# Referee's remark: the slopes alone don't give the channel mobility

The manuscript models a vertical power transistor at 400 K, with material values close to those of gallium nitride. It concludes: "The slopes in Figure 1 show that electrons in the channel have a mobility of 16 cm²/(V s)." The number may be right, but it doesn't follow from the figure alone. The figure does fix two other quantities that are not plotted, and these show exactly what is missing.

The transistor consists of parallel stripe cells. Each contains one p body, a region through whose surface the gate opens two conducting channels, one at each edge. Between neighbouring p bodies lies a gap of width $a$, the same for all three lines. A cell is therefore $p = W_p + a$ wide, where $W_p$ is the body width in the legend.

The plotted on-resistance $R_{on}$ is resistance times chip area. A wider cell gives its two channels more area to serve, so lengthening the channels costs more. If $R_s$ is the resistance of a square piece of channel, the slope of each line is

$$\frac{\Delta R_{on}}{\Delta L_c} = \frac{R_s\,p}{2}.$$

The 2 is there because the two channels work in parallel. Everything outside the channels shifts a line up or down without tilting it.

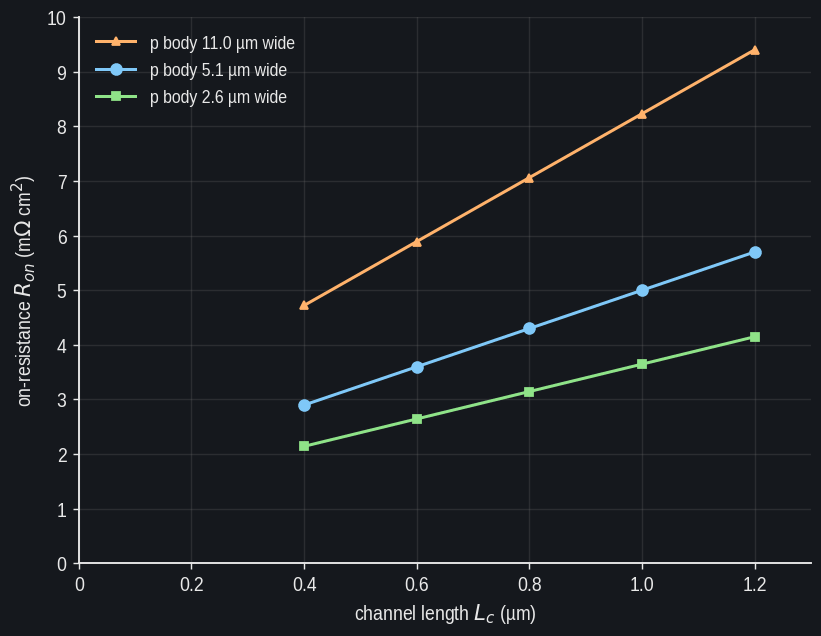

## What the figure does give

**The gap.** From its first marker to its last, the orange line climbs by about 4.7 mΩ cm². Read the climb of the green line over the same span: the orange one is about 2.35 times as large. Since slope is proportional to cell width,

$$\frac{11.0 + a}{2.6 + a} = 2.35,$$

with $a$ in µm. This gives $a \approx 3.6$ µm. A small reading error matters here: ratios of 2.3 and 2.4 would give 3.9 and 3.4 µm.

The blue line was not used, so it can serve as a test. Its cell should be $5.1 + 3.6 = 8.7$ µm wide, which predicts a climb of $4.7 \times 8.7/14.6 = 2.8$ mΩ cm². Its two end markers can be checked against that.

**The resistance of a square of channel.** The orange cell is about 14.6 µm wide, and its line spans 0.8 µm of channel length. In centimetres,

$$R_s = \frac{2 \times 4.7\times10^{-3}\ \Omega\,\mathrm{cm^2}}{(0.8\times10^{-4}\ \mathrm{cm})(14.6\times10^{-4}\ \mathrm{cm})} \approx 80\ \mathrm{k\Omega}.$$

All three lines share this value. The orange line is steepest because its cells are widest, not because its channels are worse.

## What is missing

A channel conducts well if it holds many electrons or if they move easily. Only the product counts:

$$\frac{1}{R_s} = \mu\,Q,$$

where $\mu$ is the mobility and $Q$ the mobile charge per area. Halve the mobility and double the charge, and every slope in the figure stays as it is. More body widths or more channel lengths would not help, because each new line would contain the same product.

The authors must therefore state what sets the charge in their model: the thickness and permittivity of the gate oxide, and the overdrive, which is the gate voltage beyond the threshold at which the channel opens. With the model's oxide of 44 nm, relative permittivity 3.9 and overdrive of 10 V, the gate acts as a capacitor of $7.85\times10^{-8}$ F/cm², so $Q = 7.85\times10^{-7}$ C/cm². Then

$$\mu = \frac{1}{R_s Q} = \frac{1}{(8.0\times10^{4}\ \Omega)(7.85\times10^{-7}\ \mathrm{C/cm^2})} \approx 16\ \mathrm{cm^2/(V\,s)}.$$

I ask the authors to put these three inputs in the caption and to write that the mobility follows from the slopes *together with* the gate charge. If the method is later applied to fabricated transistors, the charge should be measured separately, for instance by the Hall effect. Some of the charge drawn in by a real gate can be trapped at the oxide interface, and a calculation that counted it as mobile would return too low a mobility.

Run time: the calculation behind this took under 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
